Dear colleague,

Your grating splits its pitch evenly when mandrel width plus spacer width equals half the mandrel pitch. Below I derive this condition, then the limits and crossovers around it.

PREMISES AND CONVENTIONS
The mandrels form a periodic array of pitch P and width m. Each sidewall is vertical and carries a spacer of width s. The mandrels are removed and the spacers become the lines, with no change of width. The two spaces are then

core space: m
gap space: g = P − m − 2s

with m, s and g all positive. I define the pitch walk as core minus gap:

Δ = m − g = 2(m + s) − P.

Neighbouring line centres are alternately m + s and P − m − s apart. These distances also differ by Δ, so the line pitch is uniform if and only if

m + s = P/2.

Equal lines and spaces require s = P/4 as well. For your EUV-printed mandrels at P = 36 nm with TiO₂ spacers of s = 9 nm, the condition gives m = 9 nm and a line pitch of 18 nm. Both requirements are met. In this geometry the TiO₂ enters through s alone.

DIMENSIONAL ANALYSIS
Three lengths give two independent ratios. The space asymmetry q = Δ/(m + g) needs a single combination of them:

q = 2m/(P − 2s) − 1, with −1 < q < 1.

Scaling all three lengths together leaves q unchanged and scales Δ in proportion.

REGIMES OF EACH PARAMETER
In each case the other two lengths are held fixed.

Small m: q = −1 + 2m/(P − 2s). The core space closes.
Large m: q = 1 − 2g/(P − 2s). The gap closes at m = P − 2s.

Small s: q = 2m/P − 1 + 4ms/P² + O(s²).
Large s: q = 1 − 2g/m + O(g²). The gap closes at s = (P − m)/2.

Small P: q = 1 − 2g/m + O(g²). The gap closes at P = m + 2s.
Large P: q = −1 + 2m/P + 4ms/P² + O(1/P³). The gap dominates.

The crossover between a dominant gap and a dominant core is q = 0. It lies at m = P/2 − s, at s = P/2 − m, or at P = 2(m + s), depending on which length you vary. The crossover in s exists if m < P/2; for a wider mandrel the core space is the larger one at every s.

Around your uniform point, the gap closes when m alone rises to 18 nm, when s alone rises to 13.5 nm, or when P alone falls to 27 nm.

TWO ERRORS WITH THE SAME WALK
Take an assumed width error of 1 nm. Put into the mandrel, it gives spaces of 10 and 8 nm. Put into the spacer, it gives 9 and 7 nm. The walk is 2 nm both times, but q is 0.111 in the first case and 0.125 in the second, because thicker spacers also reduce the total space.

THE SUBHARMONIC
Let f = 1 in a line and 0 in a space, with x measured from a mandrel centre. The average of f cos(2πnx/P) over one period P is

Fₙ = [2/(πn)] sin(πns/P) cos[πn(m + s)/P].

With w = Δ/P, the ratio of the P-periodic amplitude to the P/2-periodic one is

R = |F₁/F₂| = sin(π|w|/2) / [C |cos(πw)|], C = cos(πs/P).

Small walk: R = [π|w|/(2C)] [1 + 11π²w²/24 + O(w⁴)].

Large walk, for s = P/4: |w| approaches 1/2. Writing η = 1/2 − |w|, which is twice the narrower space divided by P, gives R = 1/(πη) − 1/2 + O(η).

For s = P/4, R rises steadily with |w| and passes through 1 where

sin(π|w|/2) = [√(1 + 8C²) − 1]/(4C).

For your grating this crossover is at |Δ| = 10.4 nm, reached at m = 3.82 nm or m = 14.2 nm. The mandrel error above gives R = 0.125.

Which of the two limiting forms of R can you use at a given pitch walk? The figure compares both, each with its first correction, with the full ratio as |Δ| varies through m, at fixed P = 36 nm and s = 9 nm. The small-walk form follows the full curve at small |Δ| but lies below it at the crossover R = 1, where the large-walk form is already close.

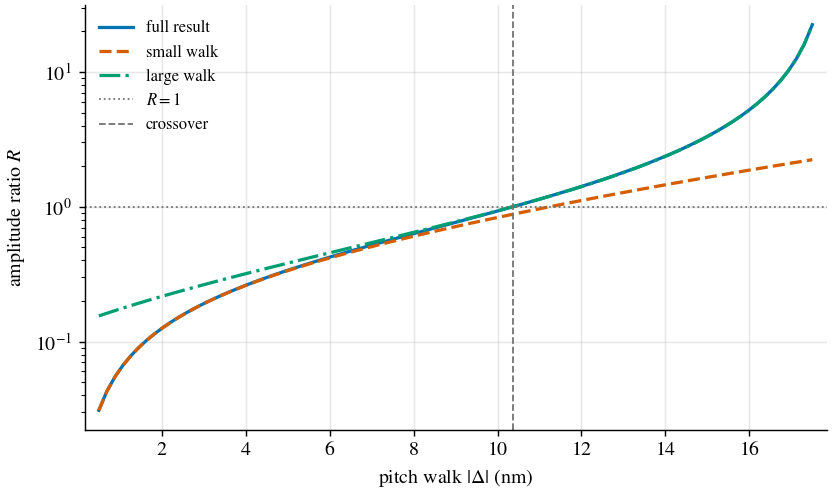

RANDOM ERRORS AND SHRINKING
Suppose m and s vary from wafer to wafer about the uniform point, independently and with zero mean error, while each grating stays periodic. If their standard deviations are a and b, then

Δ_rms = 2√(a² + b²).

For b ≪ a this is 2a[1 + b²/(2a²)] to leading correction; for b ≫ a, exchange a and b. The crossover is a = b. Assumed values a = 0.6 nm and b = 0.3 nm give Δ_rms = 1.34 nm.

To first order in the errors, with s = P/4 on average,

q_rms = 4√(a² + b²)/P,

which is 0.0745 here. If a and b stay fixed while the pitch shrinks, the absolute walk stays fixed and the relative asymmetry grows as 1/P. Holding q_rms constant therefore requires √(a² + b²) to shrink in proportion to P.